Sputter thresholds for Ne⁺ on oxidised and bare tungsten

Problem

In the removal step of an atomic layer etch, Ne⁺ ions strike oxidised tungsten at normal incidence. They should eject W atoms from the oxidised layer and leave bare W in place. The masses are M₁ = 20.18 amu (Ne), M₂ = 183.84 amu (W) and M₃ = 15.999 amu (O).

An atom escapes if its kinetic energy along the outward normal exceeds its surface binding energy U. Assume the model values U_bare = 9 eV for W in the bare surface, U_mod = 5 eV for W in the oxidised surface and U_O = 5 eV for O.

(a) Derive the threshold for ejection by a backscattered ion.
(b) Find both W thresholds and the energy window between them.
(c) Follow an ion arriving with 30 eV.
(d) Find the O threshold.

Model

The ion arrives with kinetic energy E and passes the outermost layer without loss. It backscatters head-on from a W atom underneath, then hits an outermost atom head-on from below. Both collisions are elastic, nonrelativistic and binary, with free atoms initially at rest. All thresholds below belong to this sequence and to the assumed binding energies.

Solution

(a) Let the ion have velocity v before and v′ after a collision, and let the struck atom of mass M recoil with velocity w. Conservation of momentum and energy gives

M₁(v − v′) = Mw,
M₁(v² − v′²) = Mw².

Dividing the second equation by the first (w ≠ 0) gives v + v′ = w. Hence

v′ = v(M₁ − M)/(M₁ + M),
w = 2M₁v/(M₁ + M).

The ion reverses direction if M₁ < M, so Ne backscatters from W but not from O. A W atom receives the energy fraction

g = M₂w²/(M₁v²) = 4M₁M₂/(M₁ + M₂)².

The ion therefore returns with (1 − g)E. The second collision passes the fraction g of this to a surface W atom, which moves outward with

T = g(1 − g)E.

Setting T = U gives the threshold

E_th = U/[g(1 − g)], for M₁ < M₂.

(b) With the given masses,

g = 4 × 20.18 amu × 183.84 amu/(204.02 amu)² = 0.3565,

so g(1 − g) = 0.2294. The thresholds are

E_mod = 5 eV/0.2294 = 21.8 eV,
E_bare = 9 eV/0.2294 = 39.2 eV.

For E_mod < E < E_bare, the sequence ejects W from the oxidised surface but not from the bare one. The collision partners are the same on both surfaces, so the window has the width

ΔE = (U_bare − U_mod)/[g(1 − g)] = 17.4 eV.

Each electronvolt by which oxidation lowers the W binding energy widens the window by 4.36 eV.

(c) The 30 eV ion returns with 19.3 eV and transfers T = 6.88 eV. A W atom in the oxidised surface escapes with T − U_mod = 1.88 eV. One in the bare surface falls short by U_bare − T = 2.12 eV.

(d) The ion still backscatters from W, but the second collision now transfers the fraction

g_O = 4M₁M₃/(M₁ + M₃)² = 0.9866.

Setting g_O(1 − g)E = U_O gives

E_O = U_O/[g_O(1 − g)] = 5 eV/(0.9866 × 0.6435) = 7.88 eV.

Although U_O equals U_mod in this model, E_O lies below E_mod because g_O > g. Every ion energy in the window therefore suffices to eject both O and W from the oxidised surface.

The ion energy E sets the energy given to an outermost atom, plotted for Ne⁺ backscattered from W as two straight lines with slopes 0.229 for a W atom and 0.635 for an O atom. The steeper O line reaches U_O = 5 eV already at 7.88 eV. The W line crosses U_mod = 5 eV at 21.8 eV and U_bare = 9 eV at 39.2 eV, and these two crossings bound the window.

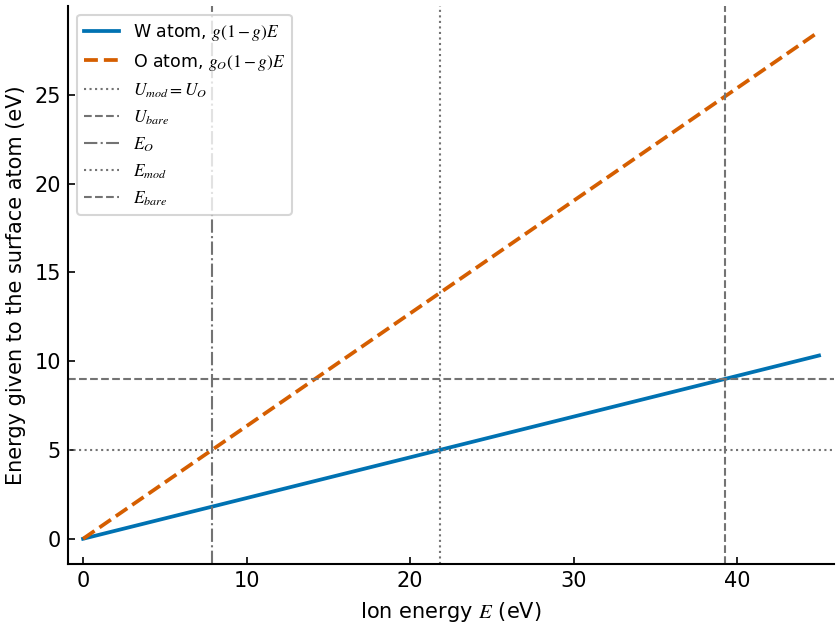

